# Overlay error from an asymmetric bottom grating and its zero

## Statement

**Model.** Two line gratings of pitch $P$ lie one above the other. The top grating is displaced by $x$ relative to the bottom one, perpendicular to the lines. Monochromatic light with time dependence $\exp(-i\omega t)$ falls on them at normal incidence. Each first diffracted order is taken to be the coherent sum of two scalar waves, one diffracted once by each grating. Displacing a grating by $x$ multiplies its order $m$ by $\exp(-2\pi i m x/P)$. With $\varphi = 2\pi x/P$ the two first-order amplitudes are

$$E_{\pm1} = a\exp(\mp i\varphi) + b\,(1\pm e)\exp(i\beta). \tag{1}$$

Here $a>0$ is the amplitude from the symmetric top grating, $b>0$ is the mean amplitude from the bottom grating, and the real number $e$, with $|e|<1$, is the bottom grating's asymmetry. The position of the bottom grating is defined so that its two first orders have the same phase. The wavelength sets the phase $\beta$ of the bottom wave relative to the top wave, and $a$, $b$ and $e$ are held fixed when $\beta$ is varied. The signal is the intensity difference

$$A(x) = |E_{+1}|^2 - |E_{-1}|^2 ,$$

and the sensitivity is its slope $K=\partial A/\partial\varphi$ at $\varphi=0$.

**Estimate.** A target consists of two pads with the same $a$, $b$, $e$ and $\beta$, printed with biases $+d$ and $-d$. At a true overlay $\mathrm{OV}$ they give $A_1=A(\mathrm{OV}+d)$ and $A_2=A(\mathrm{OV}-d)$. Define

$$\theta=\frac{2\pi\,\mathrm{OV}}{P},\qquad \delta=\frac{2\pi d}{P},\qquad \rho=\frac{b/a}{\cos\delta}.$$

The two-bias sinusoidal estimate is $\mathrm{OV}_{\rm est}=P\theta_{\rm est}/2\pi$, where

$$\tan\theta_{\rm est}=\tan\delta\;\frac{A_1+A_2}{A_1-A_2} \tag{2}$$

and $|\theta_{\rm est}|<\pi/2$. The premises are $0<d<P/4$, $|\mathrm{OV}|<P/4$, $\sin\beta\neq0$ and $A_1\neq A_2$. The error is $\Delta=\mathrm{OV}_{\rm est}-\mathrm{OV}$.

**Result.** At $\mathrm{OV}=0$ the error is

$$\Delta=-\frac{P}{2\pi}\arctan\!\left[e\,\frac{\rho+\cos\beta}{\sin\beta}\right], \tag{3}$$

so that, to first order in $e$,

$$|\Delta|=\frac{P|e|}{2\pi}\left|\frac{(b/a)/\cos(2\pi d/P)+\cos\beta}{\sin\beta}\right|. \tag{4}$$

For $e\neq0$ this has three consequences.

1. The error vanishes at $\cos\beta=-\rho$. Such a phase with $\sin\beta\neq0$ exists if and only if $\rho<1$, that is, $b/a<\cos(2\pi d/P)$.
2. For $\rho>1$ there is no zero. The magnitude of the error is least at $\cos\beta=-1/\rho$, where it equals $(P/2\pi)\arctan\big(|e|\sqrt{\rho^2-1}\big)$.
3. At the phase of greatest sensitivity, $\beta=\pi/2$, the error is $-(P/2\pi)\arctan(e\rho)$, which is not zero.

## A wrong attempt

**The argument in this section is wrong, and so is its answer.** It assumes that the most sensitive wavelength has zero asymmetry error, whatever the strengths of the two gratings.

*Line W1.* The displacement enters the intensities through the interference of the two waves. By (1), the interference terms contribute to the signal

$$A_{\rm int}=2ab\,[(1+e)\cos(\beta+\varphi)-(1-e)\cos(\beta-\varphi)],$$

which expands to

$$A_{\rm int}=-4ab\sin\beta\sin\varphi+4abe\cos\beta\cos\varphi .$$

*Line W2.* The sensitivity is therefore $K=-4ab\sin\beta$. Choose the wavelength for which $\beta=\pi/2$, so that $|K|$ is greatest. There $\cos\beta=0$, and the term in $A_{\rm int}$ that contains $e$ drops out.

*Line W3.* The most sensitive wavelength is thus free of the asymmetry, and the signal there is that of a symmetric target:

$$A=-4ab\sin\varphi\qquad\text{(wrong)}.$$

*Line W4.* Setting $\varphi=\theta\pm\delta$ gives $A_1+A_2=-8ab\sin\theta\cos\delta$ and $A_1-A_2=-8ab\cos\theta\sin\delta$. Equation (2) returns $\tan\theta_{\rm est}=\tan\theta$, and the attempt concludes

$$\Delta=0\ \text{ at }\ \beta=\pi/2\ \text{ for any } e \text{ and } b/a\qquad\text{(wrong)}.$$

## The symptom

The attempt applies equally at $\beta=3\pi/2$. There $|K|$ is again greatest and $\cos\beta$ is again zero, and the reversed sign of $K$ cancels in the ratio (2). If the attempt were right, these two wavelengths would report the same overlay on the same target. This check needs no knowledge of the true overlay.

Take a model target with a strong bottom grating. Its assumed parameters are a pitch of 800 nm, a bias of 20 nm, an amplitude ratio $b/a$ of 0.95 and an asymmetry $e$ of 0.02. The gratings are separated by a transparent spacer with an assumed thickness $L$ of 250 nm and an assumed refractive index $n$ of 1.5, and they are taken to add no phase of their own. All numbers below belong to this model.

At vacuum wavelength $\lambda$, the bottom wave crosses the spacer downward along the normal and returns as a first order with transverse wavenumber $2\pi/P$. It gains the phase

$$\Phi=2\pi L\left[\frac{n}{\lambda}+\sqrt{\frac{n^2}{\lambda^2}-\frac{1}{P^2}}\right],$$

and $\beta$ is $\Phi$ modulo $2\pi$. Isolating the root and squaring gives

$$\lambda=\frac{2nq}{q^2+P^{-2}},\qquad q=\frac{\Phi}{2\pi L}. \tag{5}$$

We use the branch $\Phi=2\pi+\beta$. The wavelengths quoted below are shorter than $P$, so the first orders propagate in the vacuum above the target.

Evaluating the amplitudes (1) directly at $\mathrm{OV}=0$ and inserting the signals in (2) gives these readings.

| $\beta$ | $\lambda$ (nm) | $A_1/a^2$ | $A_2/a^2$ | $\mathrm{OV}_{\rm est}$ (nm) |
|---|---|---|---|---|
| $\pi/2$ | 565 | −0.522 | 0.667 | −2.45 |
| $3\pi/2$ | 415 | 0.667 | −0.522 | 2.45 |

The two readings differ by 4.90 nm, although the target has a single overlay. The signals also contradict line W3 directly. That line makes $A$ an odd function of the displacement, which requires $A_2=-A_1$ at zero overlay. In both rows the two signals instead have the mean 0.0722 $a^2$.

## The faulty line

Lines W1 and W2 are true statements about the interference part of the signal, and W4 follows from W3. **The fault is in line W3**, which carries the disappearance of $e$ from $A_{\rm int}$ over to the whole signal $A$.

Each intensity also contains the squared modulus of each wave by itself. The top-grating terms $a^2$ are equal in the two orders and cancel. The bottom-grating terms do not:

$$b^2(1+e)^2-b^2(1-e)^2=4b^2e .$$

Removing the top grating shows the omission. For $a=0$ line W3 gives $A=0$, whereas the asymmetric bottom grating alone gives $A=4b^2e$.

The omitted term depends on neither the displacement nor $\beta$. It contributes nothing to the slope $K$, so maximising the sensitivity places no condition on it. It cancels in the difference $A_1-A_2$, but it appears twice in the sum $A_1+A_2$, which the estimate (2) reads as overlay. The correct form of line W3 is

$$A=4b^2e-4ab\sin\varphi\qquad(\beta=\pi/2).$$

## The mended derivation

**Signal.** The squared moduli of (1) are

$$|E_{\pm1}|^2=a^2+b^2(1\pm e)^2+2ab\,(1\pm e)\cos(\beta\pm\varphi).$$

Subtracting them and expanding the cosines gives

$$A=4b^2e-4ab\sin\beta\sin\varphi+4abe\cos\beta\cos\varphi . \tag{6}$$

The terms in $e^2$ have cancelled, so (6) involves no expansion in $e$. Its slope at $\varphi=0$ is $K=-4ab\sin\beta$, as in line W2.

**Two pads.** Put $\varphi=\theta\pm\delta$ in (6). The addition theorems give

$$A_1+A_2=8b^2e-8ab\cos\delta\,(\sin\beta\sin\theta-e\cos\beta\cos\theta),$$

$$A_1-A_2=-8ab\sin\delta\,(\sin\beta\cos\theta+e\cos\beta\sin\theta).$$

Insert these in (2) and divide numerator and denominator by $-8ab\sin\delta$:

$$\tan\theta_{\rm est}=\frac{\sin\beta\sin\theta-e\,(\rho+\cos\beta\cos\theta)}{\sin\beta\cos\theta+e\cos\beta\sin\theta}. \tag{7}$$

For $e=0$ the right side is $\tan\theta$, so a symmetric target returns the true overlay. For $\theta=0$ it becomes

$$\tan\theta_{\rm est}=-e\,g(\beta),\qquad g(\beta)=\frac{\rho+\cos\beta}{\sin\beta}.$$

This proves (3), and the first term of the series of the arctangent gives (4). Since $g(\pi/2)=\rho$, consequence 3 follows as well.

**The zero and the minimum.** Because $g(2\pi-\beta)=-g(\beta)$, it suffices to examine $0<\beta<\pi$. The derivative is

$$g'(\beta)=-\frac{1+\rho\cos\beta}{\sin^2\beta}.$$

For $\rho<1$, $g$ falls monotonically from $+\infty$ to $-\infty$ and has one zero, at

$$\beta_0=\arccos(-\rho)=\frac{\pi}{2}+\arcsin\rho . \tag{8}$$

At this phase the interference term $4abe\cos\beta\cos\delta$ cancels the offset $4b^2e$ on both pads. Both terms are proportional to $e$, so $\beta_0$ does not depend on the asymmetry. The sensitivity there is the fraction $\sqrt{1-\rho^2}$ of its greatest value. Also $g'(\beta_0)=-1$, so the error passes through zero with slope $\partial\Delta/\partial\beta=Pe/2\pi$. By (8), $\beta_0$ tends to $\pi/2$ as $b/a\to0$: the attempt's choice of phase is the limit for a vanishingly weak bottom grating.

For $\rho=1$, $g=\cot(\beta/2)$, which is positive throughout the interval. It tends to zero as $\beta\to\pi$, but at $\beta=\pi$ the difference $A_1-A_2$ vanishes and the estimate is undefined.

For $\rho>1$, $g$ is positive and diverges at both ends of the interval. Its single stationary point, at $\cos\beta=-1/\rho$, is therefore its minimum:

$$g_{\min}=\frac{\rho-1/\rho}{\sqrt{1-1/\rho^2}}=\sqrt{\rho^2-1}. \tag{9}$$

The arctangent is monotonic, so the same phase minimises $|\Delta|$. These three cases prove consequences 1 and 2.

**The symptom explained.** At the two phases of greatest sensitivity, (7) reduces to

$$\tan\theta_{\rm est}=\tan\theta\mp\frac{e\rho}{\cos\theta},$$

with the upper sign for $\beta=\pi/2$ and the lower sign for $\beta=3\pi/2$. The offset keeps its sign while the sensitivity reverses, so the two readings lie on opposite sides of the true overlay. Under the premise that $e$ and $b/a$ are the same at both wavelengths, the mean of the two tangents is $\tan\theta$.

## Size of the error for a strong bottom grating

For the model target $\rho$ is 0.962. At zero overlay and $\beta=\pi/2$, where the attempt predicts no error, equation (3) gives −2.4490 nm, and the first-order formula (4) gives the magnitude 2.4493 nm. The omitted offset $4b^2e$ is 12.1 % of the signal $4ab\sin\delta$ produced by the bias. Since $\rho>b/a$, no choice of bias in the allowed range brings $|\Delta|$ at this phase below $(P/2\pi)\arctan(|e|\,b/a)$, which is 2.42 nm.

The zero lies where $\beta_0/\pi$ is 0.912. By (5) this is a wavelength of 492 nm, against 565 nm for $\beta=\pi/2$. The error crosses zero with a slope of 2.55 nm per radian, and the sensitivity there is 0.274 of its greatest value. At zero overlay $A_1-A_2$ is proportional to $\sin\beta$. A given reading error in $A_1+A_2$ therefore changes $\tan\theta_{\rm est}$ by 3.65 times as much at $\beta_0$ as at $\pi/2$.

The next table varies the assumed ratio $b/a$ around 1, with $P$, $d$ and $e$ unchanged and $\mathrm{OV}=0$. The best phase is the zero (8) for $\rho<1$ and the position of the minimum (9) for $\rho>1$. The last column is the sensitivity at that phase as a fraction of its greatest value.

| $b/a$ | $\rho$ | $\Delta$ at $\pi/2$ (nm) | Best $\beta/\pi$ | $\Delta$ at best phase (nm) | $\sin\beta$ at best phase |
|---|---|---|---|---|---|
| 0.90 | 0.911 | −2.32 | 0.865 | 0 | 0.412 |
| 0.95 | 0.962 | −2.45 | 0.912 | 0 | 0.274 |
| 1.00 | 1.012 | −2.58 | 0.950 | −0.403 | 0.156 |
| 1.05 | 1.063 | −2.71 | 0.890 | −0.919 | 0.339 |

At zero overlay, the zero ceases to exist when $b/a$ reaches $\cos\delta$, which is 0.988 for this bias. Equivalently, a target with $b<a$ has a zero if $d<(P/2\pi)\arccos(b/a)$. For the ratio 0.95 this bound is 40.4 nm. A target with $b\ge a$ has no zero at $\mathrm{OV}=0$ for any bias between $0$ and $P/4$.

The phase $\beta$ is varied in the plot, which shows the error (3) at $\mathrm{OV}=0$ for the four ratios of the table, with $P$ = 800 nm, $d$ = 20 nm and $e$ = 0.02. At $\beta=\pi/2$, where the attempt predicts no error, all four curves lie between −2.71 and −2.32 nm. Closer to $\beta=\pi$ they separate: the two with $\rho<1$ cross zero at $\beta_0$, while the two with $\rho>1$ reach a least magnitude and turn back without crossing.

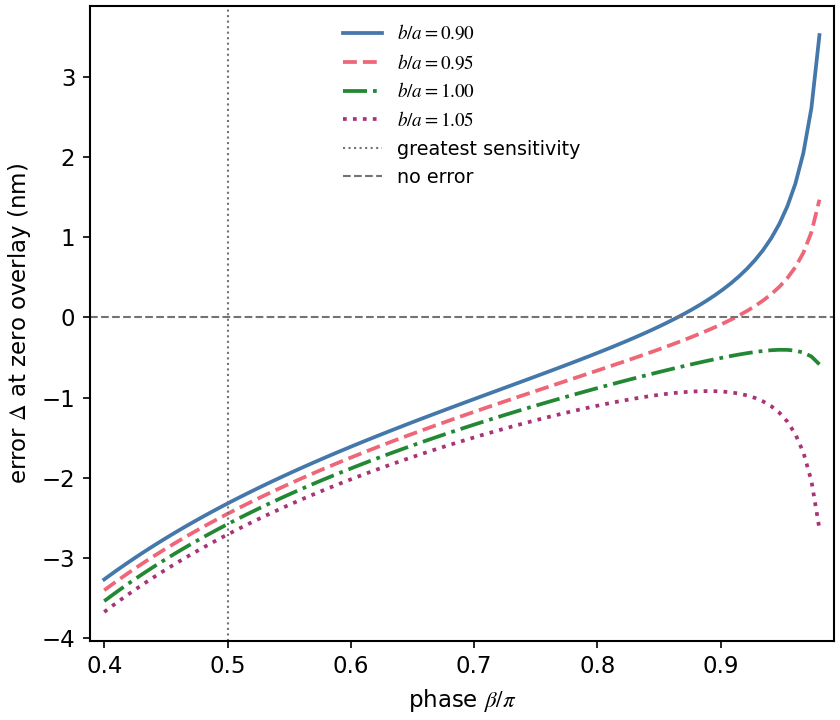

For equal amplitudes, $b=a$, one has $\sqrt{\rho^2-1}=\tan\delta$. At zero overlay the best phase is then $\pi-\delta$, and the least error magnitude is $(P/2\pi)\arctan(|e|\tan\delta)$, which reduces to $|e|\,d$ to lowest order in $\delta$. In the model this least magnitude is 0.403 nm. The most sensitive wavelength gives 2.58 nm, which is 6.39 times as large.